For a degenerate pair of levels that spin-orbit coupling splits at the Fermi level, one ratio decides whether you can extrapolate the energy gain as $\xi^2$. It is $\xi/T$, where $\xi$ is the spin-orbit strength and $T$ the Fermi smearing in energy units. The example is a tetragonal model ferromagnet with $p$ orbitals, its potential frozen from a run without spin-orbit coupling. Start in (a) with the levels that separate linearly from the chemical potential $\mu_0$, then take their energy gain from (b).

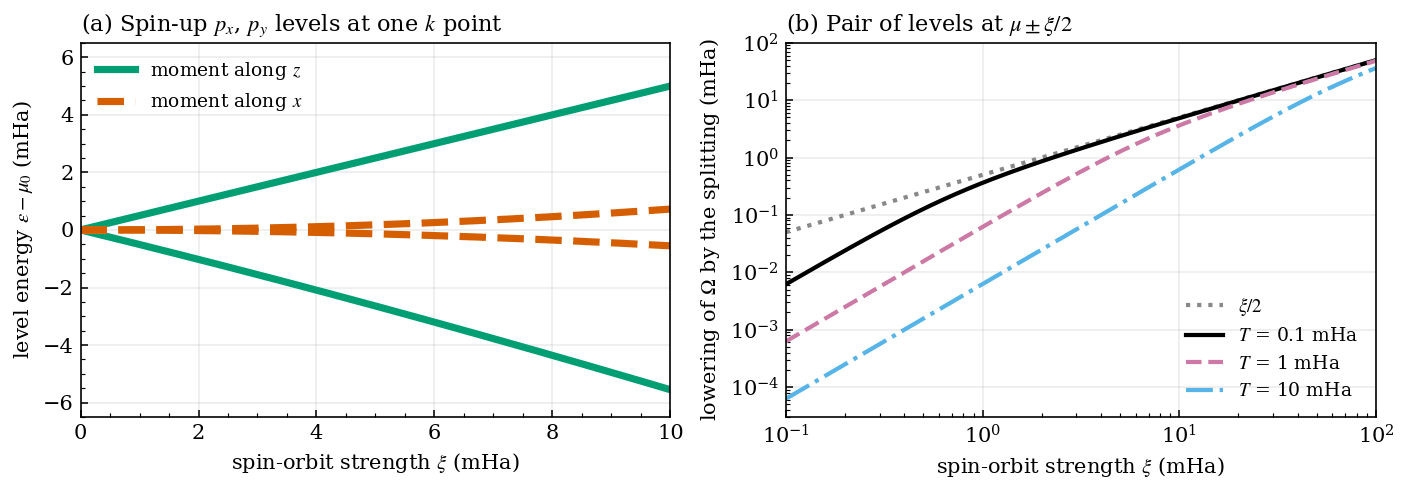

In (a), only one of the two moment directions opens the $p_x,p_y$ degeneracy at first order. With the moment along $z$, $L_zS_z$ mixes the two orbitals without flipping the spin. With the moment along $x$, the same orbital coupling requires a spin flip, which the exchange splitting makes expensive. The degeneracy therefore contributes to the anisotropy.

Panel (b) idealises the green pair as levels at exactly $\mu\pm\xi/2$ and shows how far the splitting lowers the grand potential $\Omega$ at fixed $\mu$. Follow the black or pink curve one decade right and one decade up: you land on the curve for ten times the temperature. So all three are one function,

$$\frac{\text{lowering}}{T}=g\!\left(\frac{\xi}{T}\right).$$

On the left, the slope is two decades per decade. The pink curve reads about 0.06 mHa at $\xi=1$ mHa, which fixes the prefactor:

$$\text{lowering}\approx\frac{\xi^2}{16T}\qquad(\xi\ll T).$$

On the right, the curves approach $\xi/2$: the lower level is full, the upper one empty, and smearing hardly matters.

**A case that isn't plotted:** $\xi=15$ mHa, $T=3$ mHa.

1. The ratio is 5. Since pink has $T=1$ mHa, read the pink curve at $\xi=5$ mHa.
2. Multiply that reading by 3. You should get a little under 4 mHa.
3. Compare with the quadratic law: $15^2/(16\times3)\approx4.7$ mHa. It is already too large by roughly a fifth to a quarter, so don't extrapolate this pair's gain with $\xi^2$ here.

Now keep $\xi=15$ mHa and cool to $T=0.3$ mHa. The ratio is 50; find it on the pink curve and see which limit it has joined. The quadratic law would promise 47 mHa, several times the $\xi/2=7.5$ mHa that the pair can gain at most.

The same ratio tells you what a smearing test means. On the quadratic side, halving $T$ doubles this pair's contribution; on the linear side, it barely changes it. The full anisotropy is a sum over all levels and $k$ points for both directions. Levels that are already apart at $\xi=0$ bring in another scale, their spacing, so to decide on a $\xi^2$ extrapolation of the total, compute it at several $\xi$ and check that total$/\xi^2$ stays constant.